**Problem.** A model film AX$_\nu$ decomposes in a process gas X at fixed pressure $p$:

$$\mathrm{AX}_\nu(s)\rightleftharpoons \mathrm{A}(s)+\nu\,\mathrm{X}(g).$$

Each molecule X in the film occupies its own compartment. There it moves freely along a length $\ell$ and is held in the two transverse directions by springs of constant $\kappa$. The bottom of this well lies $\varepsilon$ below a gas molecule at rest. Find the decomposition temperature $T_d$ and compare it with the general thermodynamic result.

**Premises.** The motion is classical and the gas is ideal. AX$_\nu$ has every compartment filled, and A has every compartment empty. The host A has the same free energy in both solids, the internal motions of X are the same in film and gas, and the $pV$ terms of the solids are omitted.

**1. Chemical potentials.** Let $\Lambda=h/\sqrt{2\pi mk_BT}$ for molecular mass $m$. The two transverse directions contribute

$$\left(\int_{-\infty}^{\infty}e^{-\kappa x^2/2k_BT}\,dx\right)^2=\frac{2\pi k_BT}{\kappa}.$$

Apart from the common internal part, the chemical potentials per molecule are

$$\mu_g=-k_BT\ln\frac{k_BT}{p\Lambda^3},\qquad
\mu_s=-\varepsilon-k_BT\ln\frac{2\pi\ell k_BT}{\kappa\Lambda^3}.$$

**2. Reaction Gibbs energy.** In the difference, $\Lambda^3$ and the factor $k_BT$ inside the logarithms cancel. Per mole of AX$_\nu$,

$$\Delta G=\nu N_A(\mu_g-\mu_s)=\nu N_A\varepsilon-\nu RT\ln\frac{p_s}{p},\qquad p_s=\frac{\kappa}{2\pi\ell}.$$

**3. Decomposition temperature.** Setting $\Delta G=0$ gives, for $\varepsilon>0$ and $p<p_s$,

$$\boxed{T_d=\frac{\varepsilon}{k_B\ln(p_s/p)}}$$

Since $\Delta G$ falls linearly with $T$, the film is stable against decomposition below $T_d$ and decomposes above it.

**4. Comparison with the general statement.** Let $\Delta H$ and $\Delta S$ be the reaction enthalpy and entropy per mole of AX$_\nu$, with the gas at the standard pressure $p_0$. If both are constant, the gas is ideal and the solids are pure, then

$$\Delta G=\Delta H-T\Delta S+\nu RT\ln\frac{p}{p_0}=0
\;\Rightarrow\;
T_d=\frac{\Delta H}{\Delta S-\nu R\ln(p/p_0)},$$

for $\Delta H>0$ and a positive denominator. In the model, $\Delta G$ at $p=p_0$ is linear in $T$, so its intercept and slope give

$$\Delta H=\nu N_A\varepsilon,\qquad \Delta S=\nu R\ln\frac{p_s}{p_0}.$$

Both are independent of temperature. Inserting them makes the denominator $\nu R\ln(p_s/p)$, and the boxed result follows exactly under the stated premises.

**5. Numbers.** Assumed model parameters are $\nu=$ 2, $\varepsilon=$ 0.8 eV, $\kappa=$ 5 N/m and $\ell=$ 0.3 nm. With $p_0=$ 100000 Pa they give

- $p_s=$ 2.65 × 10⁹ Pa
- $\Delta H=$ 154 kJ/mol
- $\Delta S=$ 169 J/(mol K)

| $p$ (Pa) | $T_d$, model (K) | $T_d$, general (K) |
|---|---|---|
| 100 | 543 | 543 |
| 100000 | 911 | 911 |

Lowering the gas pressure lowers $T_d$. The factor $\nu$ before $R$ is required because $\Delta H$ and $\Delta S$ refer to one mole of film, which releases $\nu$ moles of gas. Omitting it at 100 Pa would give 681 K, which is too high.

The plot below shows $T_d$ against the gas pressure, with $\nu=$ 2, $\varepsilon=$ 0.8 eV, $\kappa=$ 5 N/m and $\ell=$ 0.3 nm held fixed, together with the curve obtained when the factor $\nu$ before $R$ is omitted. The film is stable against decomposition below the model curve, which rises with pressure. The two curves cross at $p_0$, so the omission gives too high a temperature below $p_0$ and too low a one above it.

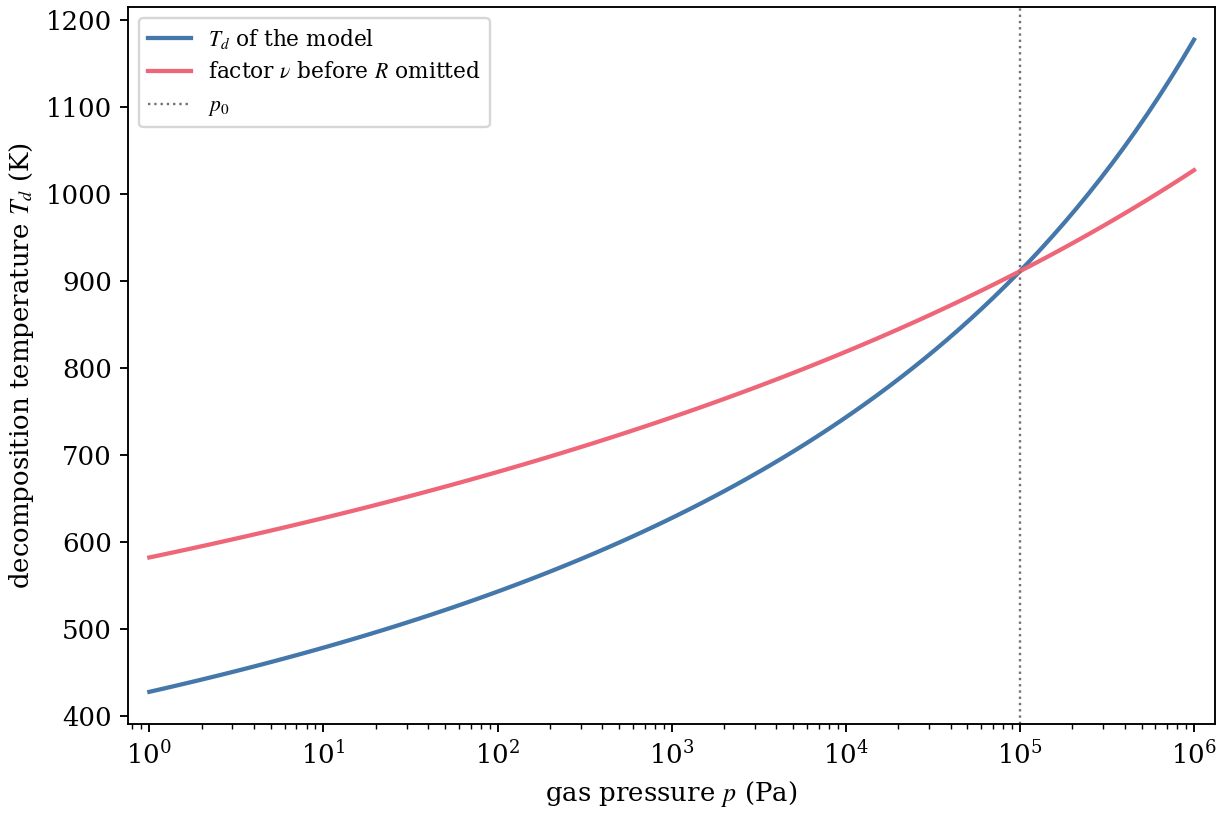

